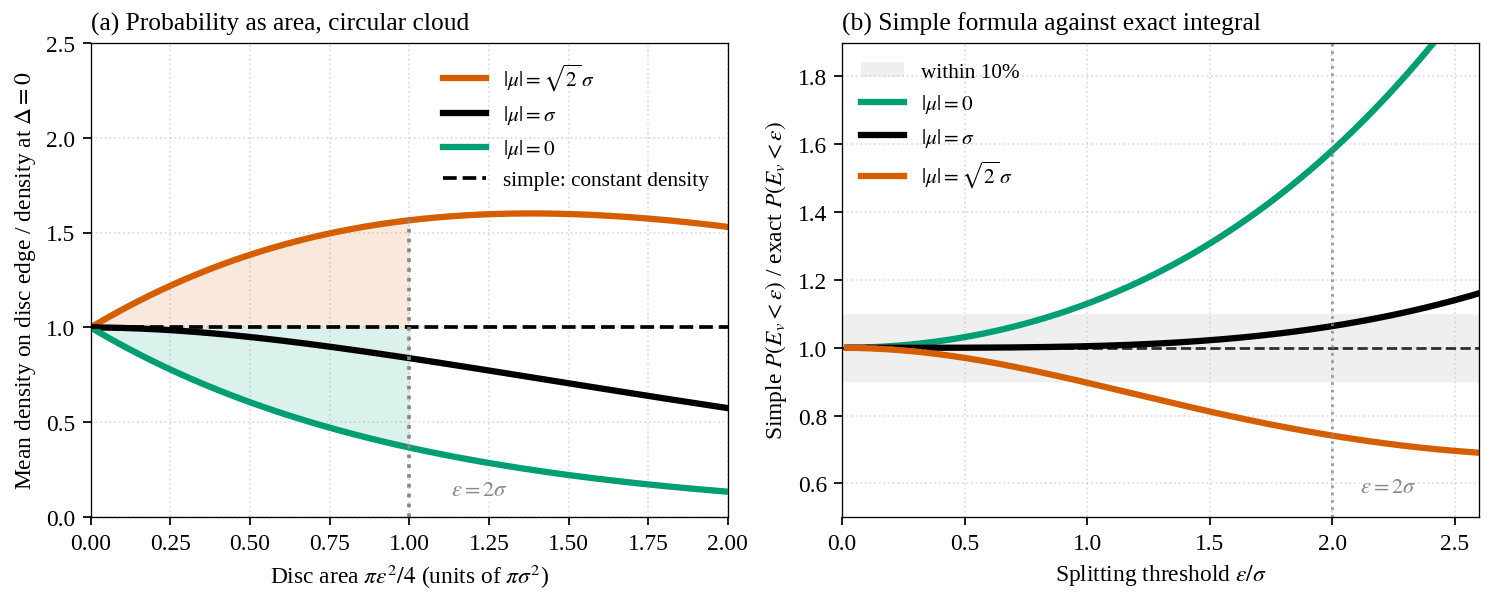

In a Si/SiGe quantum dot, random alloy disorder makes the coupling $\Delta$ between the two valley states a random complex number, and the valley splitting is $E_v=2|\Delta|$. Model $\Delta$ as a circular Gaussian cloud with mean $\mu$ and $\langle|\Delta-\mu|^2\rangle=\sigma^2$. The event $E_v<\varepsilon$ then means that $\Delta$ falls in a disc of radius $\varepsilon/2$ around zero. The simple formula multiplies the disc's area by the density at its centre:

$$P(E_v<\varepsilon)\approx\frac{\varepsilon^2}{4\sigma^2}\,e^{-|\mu|^2/\sigma^2}.$$

Panel (b) divides this by the numerically integrated probability. At the dotted line, $\varepsilon=2\sigma$, only one of the three curves is still inside the grey band.

**Which property of that cloud keeps the simple formula accurate for so long?**

**A.** The density is stationary at $\Delta=0$, so it has no gradient there.

**B.** The disc is small compared with the cloud, so the density is nearly uniform inside it.

**C.** The density's curvatures at $\Delta=0$, along and across the direction of $\mu$, cancel.

**D.** The mean density on the disc edge first rises above its central value, then falls below it, and the two errors cancel.

---

**Answer: C.**

Find the same cloud in panel (a) and look at how its curve leaves the left axis. The other two start with a clear slope, one up and one down; this one starts flat. Averaging over a circle removes the gradient, so the first change comes from the sum of the two curvatures, which is proportional to $|\mu|^2/\sigma^2-1$. At $|\mu|=\sigma$ the density curves upward along $\mu$ and equally strongly downward across it.

The horizontal axis of (a) is area, so the exact probability is proportional to the area under the curve. By the dotted line the black curve has dropped by about 0.16. A deficit that grows roughly as the square of the disc area averages one third of its final value, here about 0.05. The simple formula should therefore be some 5–6% too high, which you can check where the black curve crosses the dotted line in (b).

**Why the others fail**

- **A** describes $\mu=0$, where the origin sits on the peak of the cloud. The gradient vanishes, but the density curves downward in every direction. That is the teal curve, the first to leave the band.
- **B** fails badly. At $\varepsilon=2\sigma$ the disc has radius $\sigma$, so for $|\mu|=\sigma$ the peak of the cloud lies on its edge. The opposite edge point is $2\sigma$ from the peak, where the density is lower by a factor $e^{4}\approx55$. The formula survives because these variations nearly average out.
- **D** would require the black curve in (a) to go above the dashed line. It never does. The remaining error has one sign and is merely slow to build up.

**The range to use**

For 10% accuracy, the simple formula holds up to about $\varepsilon=0.9\,\sigma$ for any $|\mu|$ between 0 and $\sqrt2\,\sigma$. The exact probability, relative to the simple one, grows steadily with $|\mu|$, so all intermediate cases lie between the teal and orange curves. At $|\mu|=\sigma$ the range stretches to about $2.3\,\sigma$. Above $\sqrt2\,\sigma$ it becomes shorter than the orange curve's range, and the formula gives too few small splittings.

For a modelled dot with a 1 nm wide interface, $\sigma\approx29$ µeV and the mean coupling is negligible, so the limit is about 26 µeV. These ranges assume a circular cloud; a sharp interface can make it distinctly elliptical, and then the full Gaussian has to be integrated.